# Dose delay caused by an unbroken interfacial oxide

A polysilicon layer supplies dopant to single-crystal silicon through a thin oxide that covers the whole interface. The goal is the dose $Q(t)$, the number of dopant atoms per unit area that have entered the silicon, and its shortfall against a contact without oxide. Keep a sheet of paper at hand: each stop asks for a prediction before the answer follows.

## 1. Premises and conventions

The silicon fills $x>0$, with $x=0$ at its interface with the oxide. The concentration in the silicon is $c(x,t)$, and $c_s(t)=c(0,t)$ is its value at the interface. Subscripts $x$ and $t$ on other symbols denote partial derivatives. The premises are:

1. Transport is one-dimensional, and the diffusivity $D$ in silicon is constant.
2. The silicon contains no dopant at $t=0$ and extends without limit in depth.
3. The source is constant. It is described by $c_0$, the concentration that silicon would have in equilibrium with the polysilicon. This definition absorbs any segregation between polysilicon and silicon.
4. The oxide has constant thickness $d$ and dopant diffusivity $D_{ox}$. Each oxide face is in local equilibrium with its neighbour, with a constant ratio $m$ of the concentration in oxide to the equilibrium concentration in silicon.
5. Storage of dopant in the oxide is neglected, so at each instant the same flux enters and leaves it.

**Stop and predict.** What form does the flux through the oxide take?

By premise 5 the flux is the same at every depth in the oxide, so Fick's first law gives a linear concentration profile there. Its end values are $mc_0$ at the source side and $mc_s$ at the silicon side. Hence

$$J=D_{ox}\frac{mc_0-mc_s}{d}=k\,(c_0-c_s),\qquad k=\frac{mD_{ox}}{d}.$$

The transfer coefficient $k$ has the dimension of a velocity. The same flux enters the silicon, where it equals $-Dc_x$ at $x=0$. With $H=k/D$, an inverse length, the problem is

$$c_t=Dc_{xx}\quad(x>0),\qquad c(x,0)=0,\qquad -c_x(0,t)=H\,[c_0-c_s(t)],$$

with $c\to0$ as $x\to\infty$.

## 2. The reference: perfect contact

Without the oxide, the interface is held at $c_0$. Call that profile $w$ and try

$$w(x,t)=c_0\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

Differentiation gives

$$w_x=-\frac{c_0}{\sqrt{\pi Dt}}\,e^{-x^2/4Dt},\qquad
w_t=\frac{c_0x}{2t\sqrt{\pi Dt}}\,e^{-x^2/4Dt}=Dw_{xx}.$$

Since $\mathrm{erfc}(0)=1$ and $\mathrm{erfc}(\infty)=0$, the boundary value is $c_0$ and the initial value is zero for $x>0$. The perfect-contact dose follows from $\int_0^\infty\mathrm{erfc}(\eta)\,d\eta=1/\sqrt\pi$:

$$Q_p(t)=\int_0^\infty w\,dx=2c_0\sqrt{\frac{Dt}{\pi}}.$$

## 3. Turning the oxide problem into the reference problem

Rearrange the interface condition so that the known quantity stands alone:

$$c(0,t)-\frac1H\,c_x(0,t)=c_0.$$

**Stop and predict.** The combination $c-c_x/H$ equals $c_0$ at the interface. What equation does it obey inside the silicon?

The diffusion equation is linear with constant coefficients, so $c_x$ obeys it whenever $c$ does. The combination therefore obeys it too. Its boundary and initial values are those of $w$. This suggests looking for a $c$ that satisfies

$$c-\frac1H\,c_x=w\qquad\text{for all }x\ge0. \tag{1}$$

At fixed $t$ this is a first-order differential equation in $x$. Multiplying by $-He^{-Hx}$ gives

$$\frac{\partial}{\partial x}\left(e^{-Hx}c\right)=-He^{-Hx}w.$$

Integrate from $x$ to infinity, where $e^{-Hx}c$ vanishes, and write the integration variable as $x+y$:

$$c(x,t)=\int_0^\infty He^{-Hy}\,w(x+y,t)\,dy. \tag{2}$$

The weight $He^{-Hy}$ is positive and integrates to 1. The profile behind the oxide is thus a weighted average of the perfect-contact profile over greater depths.

**Does (2) solve the original problem?** Check each requirement.

- *Diffusion equation.* Each shifted function $w(x+y,t)$ obeys it. For $t>0$ the derivatives of $w$ are bounded on any time interval that stays away from zero, and the weight is integrable, so differentiation under the integral is allowed.
- *Interface condition.* Equation (1) at $x=0$ is this condition, because $w(0,t)=c_0$.
- *Initial and far values.* Since $w$ decreases with depth, its average over greater depths obeys $0\le c\le w$. Both limits therefore follow from those of $w$.

**Is it the one solution?** Consider solutions that are smooth for $t>0$, decay with their derivatives fast enough for the following integrals to exist and be differentiated, and satisfy $\int_0^\infty c^2dx\to0$ as $t\to0^+$. Formula (2) meets the last condition because $\int c^2dx\le c_0\int w\,dx=c_0Q_p\to0$. The difference $v$ of two such solutions obeys $Dv_x(0,t)=kv(0,t)$. Integration by parts gives

$$\frac{d}{dt}\,\frac12\int_0^\infty v^2dx=-k\,v(0,t)^2-D\int_0^\infty v_x^2\,dx\le0.$$

The integral on the left starts from zero, cannot be negative and cannot grow. Hence $v=0$, and the solution is unique in this class.

## 4. The dose in one line

**Stop and predict.** Integrate (1) over all depths. Which quantity measures the missing dose?

The first term gives $Q=\int_0^\infty c\,dx$. The second gives $-[c]_0^\infty/H=c_s/H$. The right side gives $Q_p$. Therefore

$$Q(t)=Q_p(t)-\frac{c_s(t)}{H}. \tag{3}$$

At every time, the missing dose is the silicon's own interface concentration multiplied by the length $1/H=D/k$. What remains is to find $c_s$.

## 5. The profile and the interface concentration

Integrate (2) by parts, using $He^{-Hy}=-\partial_y e^{-Hy}$:

$$c(x,t)=w(x,t)-\frac{c_0}{\sqrt{\pi Dt}}\int_0^\infty e^{-Hy-(x+y)^2/4Dt}\,dy.$$

Introduce the dimensionless quantities

$$z=H\sqrt{Dt},\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad u=\frac{x+y}{2\sqrt{Dt}}.$$

Then $dy=2\sqrt{Dt}\,du$ and $Hy=2zu-Hx$. Completing the square, $u^2+2zu=(u+z)^2-z^2$, gives

$$c(x,t)=c_0\left[\mathrm{erfc}(\eta)-e^{Hx+z^2}\,\mathrm{erfc}(\eta+z)\right]. \tag{4}$$

At $x=0$ this becomes

$$c_s(t)=c_0\,[1-g(z)],\qquad g(z)=e^{z^2}\mathrm{erfc}(z). \tag{5}$$

Insert (5) into (3) and use $Q_p=(c_0/H)(2z/\sqrt\pi)$:

$$\boxed{\,Q(t)=\frac{c_0}{H}\left[e^{H^2Dt}\,\mathrm{erfc}\!\left(H\sqrt{Dt}\right)-1+2H\sqrt{\frac{Dt}{\pi}}\,\right]\,}\tag{6}$$

**Check by a second route.** The dose must grow at the rate at which atoms cross the oxide. From the definition of $g$,

$$g'(z)=2zg(z)-\frac{2}{\sqrt\pi}.$$

The derivative of the bracket in (6) with respect to $z$ is therefore $2zg$. Since $z^2=H^2Dt$, we have $2z\,dz/dt=H^2D$, and

$$\frac{dQ}{dt}=\frac{c_0}{H}\,H^2D\,g=kc_0g=k(c_0-c_s).$$

This is the interface flux, as required.

## 6. Short and long times

**Stop and predict.** Which step limits the supply at the start, and what happens to the missing dose at the end?

At the start $z\to0$ and $g\to1$, so the flux tends to $kc_0$. Integrating it gives $Q/(kc_0t)\to1$ as $t\to0^+$. The initial dose is set by the oxide and does not depend on $D$ to leading order.

For long times, write $g$ as the integral from which it came, at $x=0$:

$$g(z)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2zu}\,du.$$

The integrand is positive and decreases with $z$ for every $u>0$, so $g$ is positive and decreasing. Replacing $e^{-u^2}$ by its upper bound 1 gives

$$0<g(z)<\frac{1}{\sqrt\pi\,z}.$$

Thus $g\to0$ as $z\to\infty$. The missing dose

$$\Delta(t)=Q_p-Q=\frac{c_0D}{k}\,[1-g(z)]$$

rises from zero and approaches

$$\boxed{\,\Delta_\infty=\frac{c_0D}{k}=\frac{c_0Dd}{mD_{ox}}\,}$$

from below. The bound on $g$ also gives the approach: the fraction of $\Delta_\infty$ still to develop is less than $1/(\sqrt\pi z)$. At fixed $c_0$, $D$, $m$ and $D_{ox}$, the limiting shortfall is proportional to the oxide thickness.

## 7. From missing dose to delay

Let $t_p$ be the time at which a perfect contact delivers the dose that the oxide-covered contact delivers at $t$. Setting $Q_p(t_p)=Q(t)$ gives

$$t_p=\frac{\pi Q(t)^2}{4c_0^2D}.$$

**Stop and predict.** The missing dose becomes constant. Does the delay $t-t_p$ become constant as well?

Subtract $Q_p(t_p)=Q(t)$ from $Q_p(t)$:

$$2c_0\sqrt{\frac D\pi}\left(\sqrt t-\sqrt{t_p}\right)=\Delta(t).$$

As $\Delta\to c_0D/k$,

$$\sqrt t-\sqrt{t_p}\;\to\;\frac{\sqrt{\pi D}}{2k}.$$

The shift is constant on a scale of $\sqrt t$. On the scale of time itself, use $t-t_p=(\sqrt t-\sqrt{t_p})(\sqrt t+\sqrt{t_p})$. Because $\sqrt{t_p/t}\to1$,

$$\frac{t-t_p}{\sqrt t}\;\to\;\frac{\sqrt{\pi D}}{k}.$$

The delay keeps growing as $\sqrt t$, although the missing dose saturates. The two statements agree because the perfect-contact supply rate falls as $1/\sqrt t$: replacing a fixed dose takes longer at later times.

## 8. Illustration: arsenic through a native oxide

Take a model of arsenic diffusion at 950 °C through an unbroken native oxide of thickness 0.5 nm, for an anneal of 1800 s. The following parameters are assumed for this model at the stated temperature:

| Assumed quantity | Value |
|---|---|
| Diffusivity in silicon, $D$ | 10⁻¹⁵ cm²/s |
| Diffusivity in oxide, $D_{ox}$ | 2 × 10⁻¹⁶ cm²/s |
| Oxide-to-silicon equilibrium ratio, $m$ | 0.5 |
| Source concentration, $c_0$ | 10²⁰ cm⁻³ |

The transfer coefficient is $k=mD_{ox}/d=$ 2.00 × 10⁻⁹ cm/s. The corresponding length is $D/k=$ 5 nm, while $\sqrt{Dt}=$ 13.4 nm. Their ratio gives $z=$ 2.68, and hence $g(z)=$ 0.198.

**Stop and predict.** Use $g$ to estimate what fraction of the limiting shortfall has developed.

The fraction is $1-g$, or 80.2 %. The doses are:

| Quantity | Value in cm⁻² |
|---|---|
| Perfect contact, $Q_p$ | 1.51 × 10¹⁴ |
| Through the oxide, $Q$ | 1.11 × 10¹⁴ |
| Missing dose at this time, $\Delta$ | 4.01 × 10¹³ |
| Long-time limit, $\Delta_\infty$ | 5.00 × 10¹³ |

The oxide withholds 26.5 % of the perfect-contact dose in this model. A perfect contact would deliver the same $Q$ in $t_p=$ 973 s, so the delay at the end of the anneal is 827 s.

The step from missing dose to delay in Section 7 is illustrated by plotting $Q_p$, $Q$ and $\Delta$ against anneal time, with the oxide thickness held at 0.5 nm and the tabulated parameters fixed. The vertical gap between the two dose curves is $\Delta$, which levels off towards $\Delta_\infty$. Their horizontal gap is the delay, which keeps widening because both curves flatten.

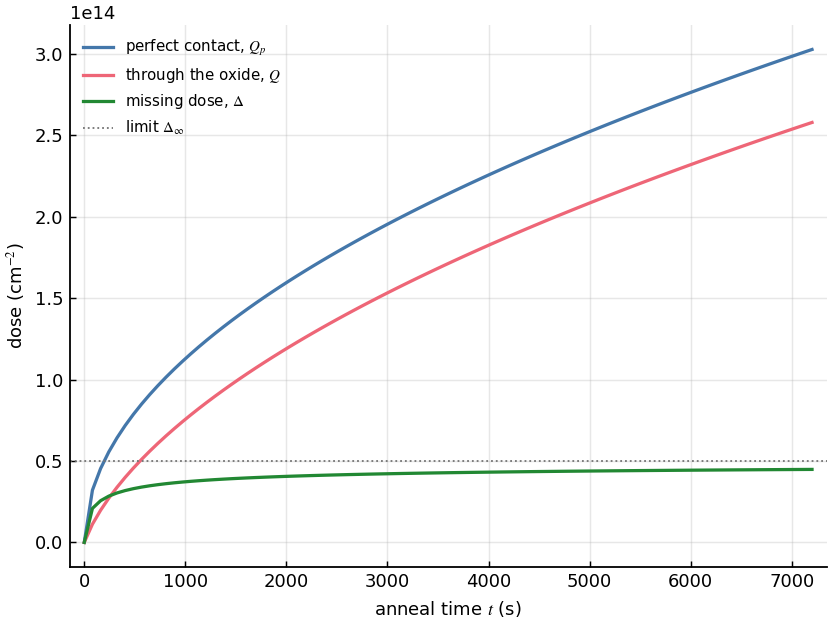

